# Intermediate-focus power for anisotropic emission: limits and scaling

## Premises

- A point source on a disc target emits the in-band intensity $I(\theta)=I_0(1+a\cos\theta)$, with $a\ge0$ and $\theta\le\pi/2$ measured from the disc normal. Angles in formulas are in radians.
- A fraction $C$ of the laser power $P_L$ is emitted in band into this hemisphere.
- An ellipsoidal collector, coaxial with the normal, covers $0\le\theta\le Q\le\pi/2$. Its foci are the source and the intermediate focus, so every ray travels the major-axis length $L$. No ray is shadowed or clipped.
- $R$ is the reflectivity averaged over the collected emission. $C$ and $R$ stay fixed when other parameters vary.
- The buffer gas is uniform and ideal, with pressure $p$, temperature $T_g$ and number density $n=p/k_BT_g$. Its absorption cross-section $\sigma$ is constant across the band.

## Dimensional analysis

The quantities $P$ (power at the intermediate focus), $P_L$, $n$, $\sigma$ and $L$ involve two independent dimensions, power and length. They form three groups: $P/P_L$, $\tau=n\sigma L$ and $\sigma/L^2$. The Beer–Lambert law gives each ray the transmission $T=e^{-\tau}$, so the third group drops out:

$$P=P_L\,C\,R\,T\,f(a,Q).$$

The collected fraction $f$ depends on two pure numbers, and $P$ is linear in each prefactor.

## Collected fraction

The power emitted into the cone is

$$2\pi\int_0^Q I\sin\theta\,d\theta=2\pi I_0\left[1-\cos Q+\frac a2\sin^2Q\right].$$

At $Q=\pi/2$ this equals $2\pi I_0(1+a/2)=CP_L$. Hence

$$\boxed{P=P_LCRT\,\frac{1-\cos Q+(a/2)\sin^2Q}{1+a/2}}$$

Define $u=1-\cos Q$, the collected share of the hemisphere's solid angle, and $w=a/(2+a)$, the share of the emitted power in the cosine term. Since $\sin^2Q=u(2-u)$,

$$f=(1-w)\,u+w\sin^2Q=u+w\,u(1-u).$$

## Anisotropy

**Small $a$.** The geometric series $w=a/2-a^2/4+\dots$ converges for $a<2$ and gives the isotropic limit with its correction:

$$f=u+\frac a2\,u(1-u)+O(a^2).$$

**Large $a$.** The series $w=1-2/a+4/a^2-\dots$ converges for $a>2$ and gives the Lambertian limit with its correction:

$$f=\sin^2Q-\frac2a\,u(1-u)+O(a^{-2}).$$

**Crossover.** At $a=2$, $w=1/2$ and $f$ lies midway between the limits.

The ratio to isotropic collection is $f/u=1+w\cos Q<2$. The absolute gain $w\,u(1-u)$ peaks at $u=1/2$, that is $Q=\pi/3$, for every $a>0$. Its peak value is $w/4$.

## Collection angle

**Small $Q$.** Insert $u=Q^2/2-Q^4/24+\dots$ into $f=(1+w)u-wu^2$:

$$f=\frac{1+a}{2+a}\,Q^2\left[1-\frac{1+4a}{12(1+a)}\,Q^2+O(Q^4)\right].$$

The correction term reaches a fraction $\varepsilon$ of the leading term at

$$Q_\varepsilon=\sqrt{\frac{12\,\varepsilon\,(1+a)}{1+4a}}.$$

**Nearly full hemisphere.** With $\delta=\pi/2-Q$, $u=1-\sin\delta$ and

$$1-f=\frac{2\sin\delta+a\sin^2\delta}{2+a}=\frac{2\delta}{2+a}\left[1+\frac{a\delta}{2}+O(\delta^2)\right].$$

The two loss terms are equal at $\sin\delta=2/a$, which requires $a\ge2$. For $a\gg2$ the loss is linear in $\delta$ when $\delta\ll2/a$ and quadratic when $2/a\ll\delta\ll1$.

**Crossover.** The return on extra aperture is

$$\frac{\partial f}{\partial Q}=\frac{(1+a\cos Q)\sin Q}{1+a/2}.$$

It peaks where $\cos Q+a\cos2Q=0$. Solving this quadratic in $\cos Q$ gives

$$\cos Q_\times=\frac{2a}{1+\sqrt{1+8a^2}}.$$

The return rises below $Q_\times$ and falls above it. The crossover moves from $\pi/2$ at $a=0$, through $\pi/3$ at $a=1$, to $\pi/4$ as $a\to\infty$.

## Gas pressure

Write $\tau=p/p_*$, with $p_*=k_BT_g/(\sigma L)$.

- **Thin gas,** $p\ll p_*$: $T=1-\tau+O(\tau^2)$, a loss linear in pressure.
- **Thick gas,** $p\gg p_*$: the decay stays exponential, and each added $p_*$ divides $P$ by $e$.
- **Crossover:** $p=p_*$, where $\partial\ln P/\partial\ln p=-\tau$ equals $-1$.

Absorption cancels the anisotropy gain when $Tf=u$, at $p_c=p_*\ln(1+w\cos Q)$.

## Numbers for a Sn disc target

The given values are $a$ = 1 and $Q$ = 60°. Then $f$ = 0.583, between the isotropic value 0.500 and the Lambertian value 0.750. The ratio to isotropic collection is 1.17. This aperture maximises both the absolute gain and $\partial f/\partial Q$.

The form $f=(1-w)\,u+w\sin^2Q$ makes the collected fraction a weighted mean of the isotropic and Lambertian limits. The plot shows both limits against $Q$, together with $f$ for the given $a$ = 1 and for the crossover $a=2$, which runs midway between them. The curves meet at zero aperture and at the full hemisphere and lie farthest apart at $Q$ = 60°, where the curve for the Sn disc is also steepest.

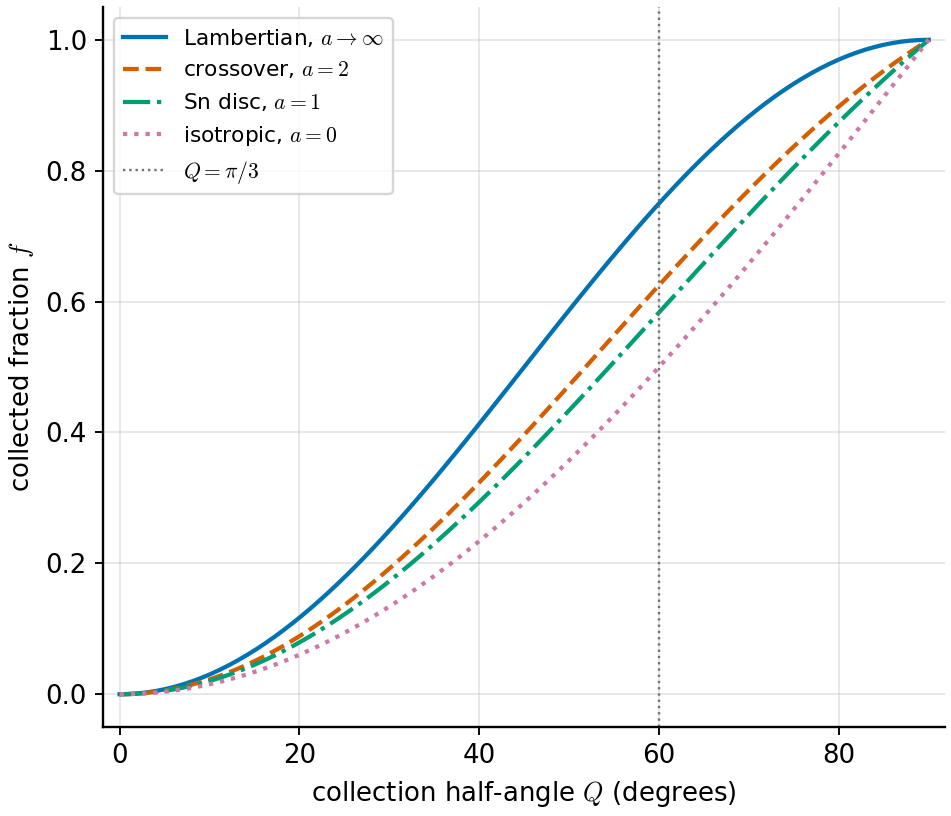

The small-angle correction reaches $\varepsilon$ = 0.1 at $Q_\varepsilon$ = 39.7°. The four expansions give these estimates of $f$:

| Expansion | Leading form | With first correction | Error of corrected form (%) |
|---|---|---|---|
| Small $a$ | 0.500 | 0.625 | 7.1 |
| Large $a$ | 0.750 | 0.250 | -57.1 |
| Small $Q$ | 0.731 | 0.564 | -3.3 |
| Small $\delta$, from $1-f$ | 0.651 | 0.560 | -4.1 |

The large-$a$ series is outside its range of convergence here. The other three corrected forms are within a tenth of $f$.

For absolute power, take these assumed model parameters:

- Source and mirror: $P_L$ = 10 kW, $C$ = 3.0 %, $R$ = 0.5, $L$ = 1.5 m.
- Model hydrogen buffer: $p$ = 100 Pa, $T_g$ = 300 K, $\sigma$ = 5.0 × 10⁻²⁰ cm².

The model gives $\tau$ = 0.181, $T$ = 0.834 and **$P$ = 73.0 W**, against 62.6 W for isotropic emission. Its pressure scales are $p_*$ = 552 Pa and $p_c$ = 85.1 Pa.

The local scaling exponents follow by differentiation, using $a\,dw/da=w(1-w)$:

| Parameter $x$ | $\partial\ln P/\partial\ln x$ | Value |
|---|---|---|
| $P_L$, $C$, $R$ | $1$ | 1 |
| $Q$ | $Q(\partial f/\partial Q)/f$ | 1.55 |
| $a$ | $w(1-w)\,u(1-u)/f$ | 0.0952 |
| $p$ | $-\tau$ | −0.181 |

At this operating point, a small relative change in $Q$ affects $P$ most, and the same relative change in $a$ affects it least.